# Appendix: Charge to breakdown under an exponential current ramp

This appendix relates the charge to breakdown under an exponential current ramp to the charge to breakdown at constant current, taken at the final current density of the ramp. For a power-law charge to breakdown and linearly additive damage, the two charges are related by a constant factor if the starting current density is neglected. The factor is derived here in two ways.

## Conventions and statement

$J>0$ is the magnitude of the current density through the oxide, and $Q$ is the injected charge per unit area. At constant $J$ the oxide breaks down after the charge

$$Q_c(J)=A\,J^{-m},\qquad m>-1 .$$

The constant $A$ belongs to the capacitor under test. Its units follow from $A=Q_1J_1^{\,m}$, where $Q_1$ is the charge to breakdown at a reference current density $J_1$. The time to breakdown at constant current is

$$t_c(J)=\frac{Q_c(J)}{J}=A\,J^{-(1+m)} .$$

Damage $D$ starts at 0 and causes breakdown at $D=1$. Linear additivity means that a time element $dt$ spent at current density $J$ contributes $dt/t_c(J)$, whatever came before it. Since $dQ=J\,dt$, this is the same as

$$dD=\frac{dt}{t_c(J)}=\frac{dQ}{Q_c(J)} .$$

The ramp multiplies the current density by $e$ in each time $\tau$, and breakdown occurs at $J_f$. If the starting current density is neglected, the injected charge is

$$\boxed{Q_{\rm ramp}=(1+m)\,Q_c(J_f)}$$

## First derivation: integration over the ramp

Let the ramp start at $J_0>0$ and last for a time $T$:

$$J(t)=J_0e^{t/\tau},\qquad 0\le t\le T,\qquad J_f=J_0e^{T/\tau}.$$

Differentiation gives $dJ/dt=J/\tau$, so that $dt=\tau\,dJ/J$. The injected charge is then

$$Q_{\rm ramp}=\int_0^T J\,dt=\tau\int_{J_0}^{J_f}dJ=\tau\,(J_f-J_0).$$

The same substitution in the breakdown condition gives

$$1=\int_0^T\frac{J^{1+m}}{A}\,dt=\frac{\tau}{A}\int_{J_0}^{J_f}J^{m}\,dJ
=\frac{\tau}{(1+m)A}\left(J_f^{1+m}-J_0^{1+m}\right).$$

This condition fixes $\tau$ in terms of the two end currents:

$$\tau=\frac{(1+m)A}{J_f^{1+m}-J_0^{1+m}} .$$

Inserting it into the charge, and writing $r=J_0/J_f$, gives

$$Q_{\rm ramp}=(1+m)A\,\frac{J_f-J_0}{J_f^{1+m}-J_0^{1+m}}
=(1+m)\,Q_c(J_f)\,\frac{1-r}{1-r^{1+m}} .$$

This expression holds for any starting current density between 0 and $J_f$. The duration of the ramp is $T=\tau\ln(1/r)$, so a ramp that is long compared with $\tau$ has a small $r$. Because $1+m>0$, both $r$ and $r^{1+m}$ vanish in the limit $r\to0$. The last fraction tends to 1, and the boxed result follows.

The plot below shows the ratio $Q_{\rm ramp}/Q_c(J_f)$ from the finite-start expression against $r$, with $m$ held at 0.3, 1 and 2. Each curve levels off at $1+m$ towards small $r$ and falls towards 1 as the starting current density approaches $J_f$.

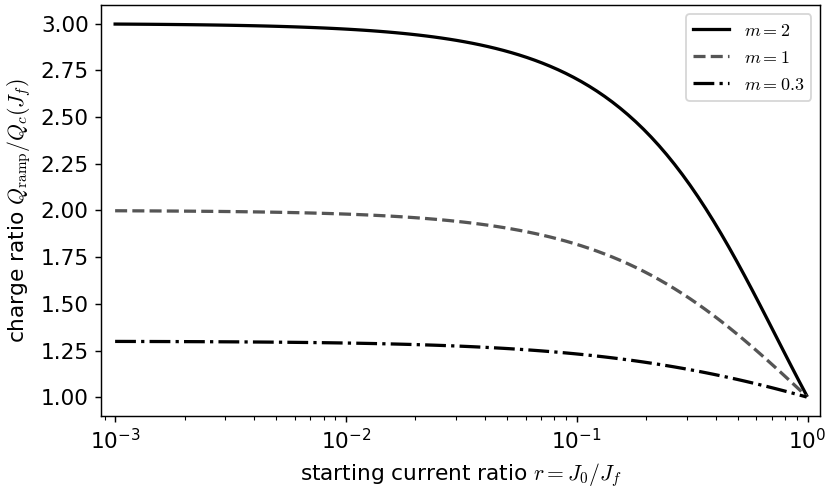

The limit also shows where the factor comes from. With $r\to0$ the two integrals become

$$Q_{\rm ramp}=J_f\,\tau,\qquad \tau=(1+m)\,t_c(J_f).$$

The ramp therefore injects as much charge as a hold at $J_f$ of length $\tau$, but does as much damage as a hold at $J_f$ of length $\tau/(1+m)$. For $m>0$ the second hold is the shorter one: the lower currents earlier in the ramp do less damage per unit charge, because $Q_c$ is larger there.

## Second derivation: scaling of the stress history

Now let the ramp have no start, so that the current density rises from zero over an unlimited past. Let $Q(J)$ and $D(J)$ be the charge and damage accumulated by the moment at which the current density reaches $J$.

Both quantities are finite. Divide the past into intervals of length $\tau$. Going back by one interval divides every current density by $e$, which multiplies the charge of the interval by $e^{-1}$ and its damage by $e^{-(1+m)}$. The contributions form two geometric series: that of the charge, with ratio $e^{-1}$, converges for any $m$, and that of the damage, with ratio $e^{-(1+m)}$, converges because $1+m>0$.

Compare the history that ends at $J$ with the history that ends at $\lambda J$, where $0<\lambda\le1$. At a time $u$ before their respective ends, the current densities are

$$J\,e^{-u/\tau}\qquad\text{and}\qquad \lambda J\,e^{-u/\tau}.$$

The second history is thus a copy of the first with every current density multiplied by $\lambda$. The charge in each time element is proportional to the current density, and the damage is proportional to its power $1+m$. Summing over all elements gives

$$Q(\lambda J)=\lambda\,Q(J),\qquad D(\lambda J)=\lambda^{1+m}D(J).$$

Differentiate both relations with respect to $\lambda$ and set $\lambda=1$:

$$J\frac{dQ}{dJ}=Q,\qquad J\frac{dD}{dJ}=(1+m)D .$$

The quotient of these equations is the damage added per unit of added charge:

$$\frac{dD}{dQ}=(1+m)\frac{D}{Q}.$$

The damage rule gives the same quantity locally as $dD/dQ=1/Q_c(J)$. Equating the two expressions at breakdown, where $J=J_f$, $D=1$ and $Q=Q_{\rm ramp}$, yields

$$\frac{1}{Q_c(J_f)}=\frac{1+m}{Q_{\rm ramp}},$$

which is the boxed result. No integral had to be evaluated, and the ramp time $\tau$ did not have to be eliminated.

## What each route assumes

Both routes assume that damage adds linearly and independently of its order, that breakdown occurs at $D=1$, and that $A$ and $m$ stay constant during the stress. They differ in the following points.

| | Integration | Scaling |
|---|---|---|
| Range of the power law | from $J_0$ to $J_f$; down to zero current in the limit | all current densities from zero to $J_f$ |
| Ramp | exponential from a finite start | exponential over an unlimited past |
| Starting current | kept, then removed by $r\to0$ | absent from the outset |
| Use of $m>-1$ | makes $r^{1+m}$ vanish in the limit | makes the accumulated damage finite |
| Outcome | result with its starting-current correction | limiting result; the correction follows by subtraction |

The subtraction works as follows. A ramp from $J_0$ to $J_f$ is the unlimited history up to $J_f$ without its part up to $J_0$. With $Q(J)$ and $D(J)$ still denoting the sums over the unlimited history, the scaling relations with $\lambda=r$ give the charge and the damage of this ramp at breakdown:

$$Q_{\rm ramp}=(1-r)\,Q(J_f),\qquad 1=(1-r^{1+m})\,D(J_f).$$

The two expressions for $dD/dQ$ give $Q(J_f)=(1+m)\,Q_c(J_f)\,D(J_f)$. Eliminating $Q(J_f)$ and $D(J_f)$ yields

$$Q_{\rm ramp}=(1+m)\,Q_c(J_f)\,\frac{1-r}{1-r^{1+m}},$$

which is the finite-start expression of the first derivation.

## Tunnel oxide with $m=$ 0.3

For this exponent the limiting factor is $1+m=$ 1.3. The finite-start expression gives the following ratios.

| $J_0/J_f$ | $Q_{\rm ramp}/Q_c(J_f)$ |
|---|---|
| 0.1 | 1.232 |
| 0.01 | 1.290 |
| 0.001 | 1.299 |

Consider a model tunnel oxide with an assumed charge to breakdown $Q_1=$ 10 C/cm² at an assumed reference current density $J_1=$ 0.1 A/cm². The ramp starts at $J_0=$ 0.0001 A/cm² and has $\tau=$ 50 s. Solving the breakdown condition for the final current density gives

$$J_f=\left[J_0^{1+m}+\frac{(1+m)\,Q_1J_1^{\,m}}{\tau}\right]^{1/(1+m)} .$$

The model then yields:

- final current density: 0.209 A/cm²
- ramp duration: 382 s
- injected charge $\tau(J_f-J_0)$: 10.4 C/cm²
- constant-current charge to breakdown at $J_f$: 8.02 C/cm²

The ratio of the two charges is 1.2994. Reading the ramp charge directly as $Q_c(J_f)$ would therefore overstate the latter by 29.9 percent.

To obtain the constant-current value at another current density $J$, divide the ramp charge by $1+m$ and apply the power law:

$$Q_c(J)=\frac{Q_{\rm ramp}}{1+m}\left(\frac{J_f}{J}\right)^m .$$

At $J=J_1$ this returns 9.996 C/cm², compared with the assumed 10 C/cm². The difference comes from neglecting the starting current in the conversion.